# Why do two undoped graphene sheets attract as $D^{-3}$ when summing $-C_6/R^6$ gives $D^{-4}$?

**Question.** I cut two parallel graphene sheets into fragments, give every pair of fragments an energy $-C_6/R^6$ with fixed $C_6$, and add up the pairs. With $n$ fragments per area in each sheet and a separation $D$ I get

$$\frac{E_{\rm pair}}{A}=-n^2C_6\int_0^\infty\frac{2\pi\rho\,d\rho}{(\rho^2+D^2)^3}=-\frac{\pi n^2C_6}{2D^4}.$$

I have read that undoped sheets follow $D^{-3}$ instead. Undoped graphene has no free carriers, so where does the extra power of $D$ come from? I would like a derivation with the prefactor, and preferably a second one that does not reuse the first.

---

## Answer

The power comes from electron–hole pairs of arbitrarily low energy. They make the polarizability of a sheet depend on the wavelength of the field, so no fixed $C_6$ exists. To second order in the Coulomb interaction,

$$\boxed{\frac{E}{A}=-\frac{\pi\alpha^2}{128}\,\frac{\hbar v}{D^3}},\qquad \alpha=\frac{e^2}{4\pi\varepsilon_0\hbar v}.$$

Below are a route through response functions and symmetry, and a route that sums explicitly over electron–hole pairs.

### Model and conventions

- SI units; $E$ is the interaction energy, zero at $D\to\infty$.
- Each sheet has massless Dirac electrons with energies $\pm\hbar v|\mathbf k|$ and $g=4$ species (two spins, two valleys). The lower cone is full and the upper one empty, at zero temperature.
- The sheets are in vacuum and exchange no electrons. The Coulomb interaction is instantaneous, and a neutralizing background removes its $q=0$ part.

With $\rho_{\mathbf q}=\sum_j e^{i\mathbf q\cdot\mathbf r_j}$, the coupling between sheets $a$ and $b$ is

$$V=\frac1A\sum_{\mathbf q\neq0}W(q)\,\rho^a_{\mathbf q}\rho^b_{-\mathbf q},\qquad W(q)=\frac{e^2}{2\varepsilon_0q}e^{-qD}=\frac{2\pi\hbar v\alpha}{q}e^{-qD},$$

where $W$ is the two-dimensional Fourier transform of $e^2/(4\pi\varepsilon_0\sqrt{\rho^2+D^2})$.

## Route 1: symmetry, then coupled response

**Step 1: form of the response.** Let $\chi(q,iu)$ be the number density induced per unit potential energy at imaginary frequency $iu$, for one sheet of non-interacting electrons. In imaginary time $\tau$, one species has the Lagrangian density

$$\hbar\,\psi^\dagger(\partial_\tau-iv\,\boldsymbol\sigma\cdot\nabla)\psi=\hbar v\,\bar\psi\gamma_\mu\partial_\mu\psi,\qquad \bar\psi=\psi^\dagger\sigma_z,\quad x_0=v\tau,$$

with $\gamma_0=\sigma_z$, $\gamma_1=-i\sigma_z\sigma_x=\sigma_y$ and $\gamma_2=-i\sigma_z\sigma_y=-\sigma_x$. These matrices anticommute and square to one, so the theory is invariant under rotations of the three-vector $K=(u/v,\mathbf q)$. The other valley is a mirror image with the same density response.

The density $\bar\psi\gamma_0\psi$ is the zeroth component of a conserved current. Rotation invariance and conservation fix the symmetric part of the current correlator to be $F(K)(K^2\delta_{\mu\nu}-K_\mu K_\nu)$. An antisymmetric part has no $00$ component. Hence $\chi=F(K)\,q^2$. The model contains no length, and $\hbar v\chi$ has the dimension of an inverse length, so $F\propto1/(\hbar vK)$:

$$\chi(q,iu)=-\frac{c}{\hbar}\,\frac{q^2}{\sqrt{u^2+v^2q^2}}.$$

**Step 2: the constant $c$.** Take $q\to0$ at fixed $u>0$. First-order perturbation theory gives

$$\chi=-\frac{2g}{\hbar}\int\frac{d^2k}{(2\pi)^2}\,M^2\,\frac{\omega}{\omega^2+u^2},$$

where $\omega\to2vk$ and $M$ is the overlap of the lower state at $\mathbf k$ with the upper state at $\mathbf k+\mathbf q$. The two directions differ by the small angle $q|\sin\varphi|/k$, with $\varphi$ the angle between $\mathbf k$ and $\mathbf q$, so $M^2\to q^2\sin^2\varphi/(4k^2)$. The region $k\lesssim q$, where this expansion is not valid, contributes of order $vq^3/u^2$ and drops out against $q^2/u$. The angular integral of $\sin^2\varphi$ is $\pi$, so with $t=2vk$

$$\chi\to-\frac{gq^2}{8\pi\hbar}\int_0^\infty\frac{dt}{t^2+u^2}=-\frac{g}{16\hbar}\,\frac{q^2}{u}.$$

Therefore $c=g/16=1/4$.

**Step 3: screening inside a sheet.** In the random-phase approximation (RPA) the electrons of a sheet respond to the external potential plus their own average Coulomb potential:

$$\chi_s=\frac{\chi}{1-w\chi},\qquad w(q)=\frac{2\pi\hbar v\alpha}{q}.$$

With $u=vqs$ and $\lambda=\pi\alpha/2$ this gives

$$W\chi_s=-r(s)\,e^{-qD},\qquad r(s)=\frac{\lambda}{\lambda+\sqrt{1+s^2}}.$$

The factor $r$ depends on $u$ and $q$ through $u/(vq)$ alone.

**Step 4: energy of the coupled sheets.** Replace $V$ by $\kappa V$ and raise $\kappa$ from 0 to 1. A potential energy $U_b$ acting on sheet $b$ produces

$$n_b=\chi_s(U_b+\kappa Wn_a),\qquad n_a=\chi_s\kappa Wn_b,$$

so the cross response is

$$\chi_{ab}=\frac{n_a}{U_b}=\frac{\kappa W\chi_s^2}{1-\kappa^2W^2\chi_s^2}.$$

The zero-temperature fluctuation–dissipation theorem states

$$\frac1A\langle\rho^a_{\mathbf q}\rho^b_{-\mathbf q}\rangle=-\frac\hbar\pi\int_0^\infty du\,\chi_{ab}(q,iu).$$

The Hellmann–Feynman theorem gives $dE/d\kappa=\langle V\rangle_\kappa$. Integrating over $\kappa$,

$$\frac EA=\frac{\hbar}{2\pi}\int\frac{d^2q}{(2\pi)^2}\int_0^\infty du\,\ln\!\left(1-W^2\chi_s^2\right).$$

**Step 5: the power of $D$.** Since $du=vq\,ds$ and $d^2q\to2\pi q\,dq$,

$$\frac EA=\frac{\hbar v}{4\pi^2}\int_0^\infty ds\int_0^\infty dq\,q^2\ln\!\left(1-r^2e^{-2qD}\right).$$

Expand the logarithm and use $\int_0^\infty q^2e^{-2jqD}dq=1/(4j^3D^3)$. With $\mathrm{Li}_4(x)=\sum_{j\ge1}x^j/j^4$,

$$\frac EA=-C(\alpha)\frac{\hbar v}{D^3},\qquad C(\alpha)=\frac1{16\pi^2}\int_0^\infty ds\,\mathrm{Li}_4\!\left(r(s)^2\right).$$

For $\alpha\to0$ the integrand becomes $\lambda^2/(1+s^2)$, whose integral is $\pi\lambda^2/2$. Thus $C\to\lambda^2/(32\pi)=\pi\alpha^2/128$, the boxed result.

## Route 2: add up the electron–hole pairs

This route uses real excitation energies and ordinary second-order perturbation theory. It needs no response function and no coupling integration.

**Step 1: the sum over states.** In the uniform ground state $\langle\rho_{\mathbf q}\rangle=0$ for $\mathbf q\neq0$. The first-order energy therefore vanishes, and $V$ connects the ground state to states with both sheets excited. Let $m$ and $l$ label excited states of $a$ and $b$ with energies $\hbar\omega_m$ and $\hbar\omega_l$. Momentum conservation selects one $\mathbf q$ for each pair $(m,l)$, so

$$E=-\frac1{A^2}\sum_{\mathbf q}W^2\sum_{m,l}\frac{|\langle m|\rho_{\mathbf q}|0\rangle|^2\,|\langle l|\rho_{-\mathbf q}|0\rangle|^2}{\hbar(\omega_m+\omega_l)}.$$

Terms that combine $V$ once with the Coulomb interaction inside one sheet also vanish at this order, because $V$ would then have to leave the other sheet in its ground state. Defining

$$S(q,\omega)=\frac1A\sum_m|\langle m|\rho_{\mathbf q}|0\rangle|^2\,\delta(\omega-\omega_m),$$

we have

$$\frac EA=-\frac1\hbar\int\frac{d^2q}{(2\pi)^2}W^2\int_0^\infty\!\!\int_0^\infty d\omega\,d\omega'\,\frac{S(q,\omega)S(q,\omega')}{\omega+\omega'}.$$

**Step 2: the pair spectrum.** An electron moves from the lower cone at $\mathbf k$ to the upper cone at $\mathbf k+\mathbf q$. Write $k_1=|\mathbf k|$, $k_2=|\mathbf k+\mathbf q|$, and let $\theta$ be the angle between the two vectors. The spinors $(1,\pm e^{i\varphi})/\sqrt2$ give the squared overlap

$$M^2=\frac{1-\cos\theta}2=\frac{q^2-(k_1-k_2)^2}{4k_1k_2},$$

where the second form is the law of cosines.

Now use elliptic coordinates with foci at $\mathbf k=0$ and $\mathbf k=-\mathbf q$:

$$k_1+k_2=q\cosh\mu,\qquad k_2-k_1=q\cos\nu,\qquad \mu\ge0,\quad 0\le\nu<2\pi.$$

The area element is $d^2k=k_1k_2\,d\mu\,d\nu$, which cancels the denominator of the overlap:

$$M^2\,d^2k=\frac{q^2}4\sin^2\nu\,d\mu\,d\nu.$$

The pair frequency is $\omega=vq\cosh\mu$, independent of $\nu$. The $\nu$ integral gives $\pi$, so

$$S(q,\omega)\,d\omega=\frac{g}{4\pi^2}\cdot\frac{\pi q^2}4\,d\mu=\frac{q^2}{4\pi}\,d\mu .$$

Equivalently, $S=q^2/(4\pi\sqrt{\omega^2-v^2q^2})$ for $\omega>vq$, and zero below.

**Step 3: two pairs at once.** The double frequency integral becomes

$$\frac{q^4}{16\pi^2}\,\frac1{vq}\,J,\qquad J=\int_0^\infty\!\!\int_0^\infty\frac{d\mu\,d\mu'}{\cosh\mu+\cosh\mu'}.$$

The integrand is even in both variables, so $4J$ is the integral over the whole plane. Put $x=(\mu+\mu')/2$ and $y=(\mu-\mu')/2$. Then $d\mu\,d\mu'=2\,dx\,dy$ and the denominator is $2\cosh x\cosh y$, so

$$4J=\left(\int_{-\infty}^\infty\frac{dx}{\cosh x}\right)^2=\pi^2,\qquad J=\frac{\pi^2}4.$$

The double frequency integral is therefore $q^3/(64v)$.

**Step 4: the wave-vector integral.** Insert $W=2\pi\hbar v\alpha\,e^{-qD}/q$:

$$\frac EA=-\frac1{2\pi\hbar}\int_0^\infty q\,dq\,\frac{(2\pi\hbar v\alpha)^2e^{-2qD}}{q^2}\,\frac{q^3}{64v}
=-\frac{\pi\alpha^2\hbar v}{32}\int_0^\infty q^2e^{-2qD}dq .$$

The last integral is $1/(4D^3)$, which again gives $-\pi\alpha^2\hbar v/(128D^3)$.

## Where your pair sum loses a power

Write the response of any sheet as $\chi=-q^2b(q,iu)$. To second order in $W$, the energy formula of Route 1 reads

$$\frac EA=-\hbar v^2\alpha^2\int_0^\infty dq\,\hbar^2 q^3e^{-2qD}\,B(q),\qquad B(q)=\int_0^\infty b^2\,du .$$

Fragments with fixed polarizabilities have $b$ independent of $q$. Then $B$ is a constant and $\int_0^\infty q^3e^{-2qD}dq=3/(8D^4)$, which is your power. For the Dirac sheet,

$$B(q)=\frac1{16\hbar^2}\int_0^\infty\frac{du}{u^2+v^2q^2}=\frac{\pi}{32\hbar^2vq}.$$

This grows as $1/q$ and removes one power of $q$ from the integrand, hence one power of $1/D$ from the energy.

A gap restores your law. As an assumed model, replace $v^2q^2$ in $b^2$ by $v^2q^2+\omega_g^2$ with a fixed $\omega_g>0$. For $D\gg v/\omega_g$, $B$ tends to the constant $\pi/(32\hbar^2\omega_g)$, and

$$\frac EA\to-\frac{3\pi\alpha^2\hbar v^2}{256\,\omega_gD^4}.$$

The gapped sheets follow the $D^{-3}$ law at short separations and turn over to your $D^{-4}$ law at long ones. Plotted is the second-order energy of the assumed gap model, divided by that of gapless sheets with the same $\alpha$ and $v$, against $D\omega_g/v$. The two limiting laws cross at $D\omega_g/v=3/2$, where the full curve passes smoothly below both.

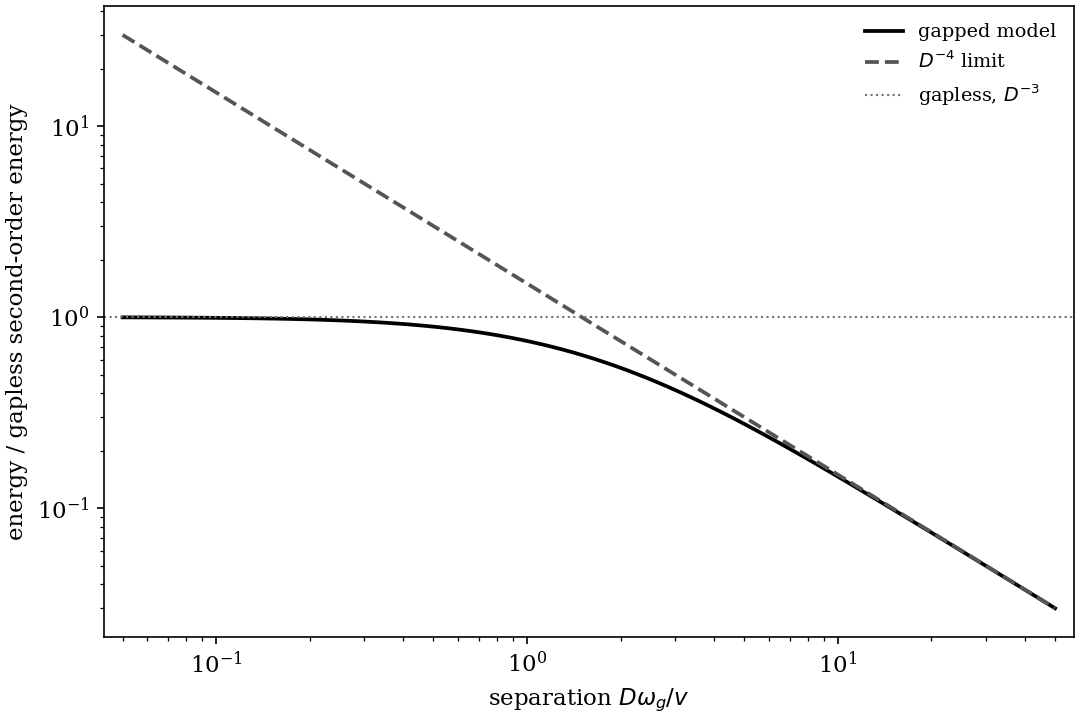

For a fragment calculation on the gapless sheets, this means that a $C_6$ fitted at one separation $D_0$ gives half the $D^{-3}$ energy at $2D_0$. Extending the sum to more distant pairs does not help, since the integral in your question already includes them all.

## How large is the prefactor?

Take an assumed velocity $v=$ 10⁶ m/s. Then $\alpha=$ 2.19. The table compares the second-order coefficient with the RPA coefficient $C(\alpha)$; the first three values of $\alpha$ are assumed too.

| $\alpha$ | $\pi\alpha^2/128$ | $C(\alpha)$ | $C(\alpha)$ / second order |
|---|---|---|---|
| 0.1 | 2.45 × 10⁻⁴ | 2.04 × 10⁻⁴ | 0.832 |
| 0.5 | 0.00614 | 0.00300 | 0.489 |
| 1 | 0.0245 | 0.00782 | 0.318 |
| 2.19 | 0.117 | 0.0201 | 0.171 |

The trend starts linearly. Expanding $r^2$ to third order in $\lambda$ and using $\int_0^\infty(1+s^2)^{-3/2}ds=1$ gives

$$C(\alpha)=\frac{\pi\alpha^2}{128}\left(1-2\alpha+\dots\right).$$

In the last row $2\alpha$ exceeds 1, so stopping after the linear term would turn the attraction into a repulsion. The full integral for $C$ is positive. At $D=$ 10 nm the model's energy per area is −0.0773 meV/nm² in second order and −0.0132 meV/nm² in the RPA. Screening changes the coefficient and leaves the power at $D^{-3}$.

## What each route assumes

**Both routes** use the model stated at the top: Dirac cones at all wave vectors, no doping, zero temperature, no electron transfer between the sheets and an instantaneous Coulomb interaction. The $D^{-3}$ law rests on the absence of any length other than $D$; a gap introduces the length $v/\omega_g$.

**Route 1** assumes:

- the rotation symmetry between imaginary frequency and wave vector, which holds for massless Dirac electrons;
- linear response of each sheet, with a $\chi_s$ that does not change as the coupling is switched on;
- the RPA within each sheet. This last premise affects $C(\alpha)$ beyond order $\alpha^2$, and drops out of the boxed result.

**Route 2** assumes:

- second-order perturbation theory in the Coulomb interaction, so that it yields the $\alpha^2$ term and no screening;
- non-interacting electron–hole pairs as the intermediate states. Although the spectrum has no gap, the energy denominator at wave vector $q$ is at least $2\hbar vq$, and the remaining integrand $q^2e^{-2qD}$ converges at $q\to0$.

The two routes therefore share the Hamiltonian and meet at order $\alpha^2$. Route 1 obtains the response from symmetry and one limit, while Route 2 obtains the spectrum at every $q$ by direct integration.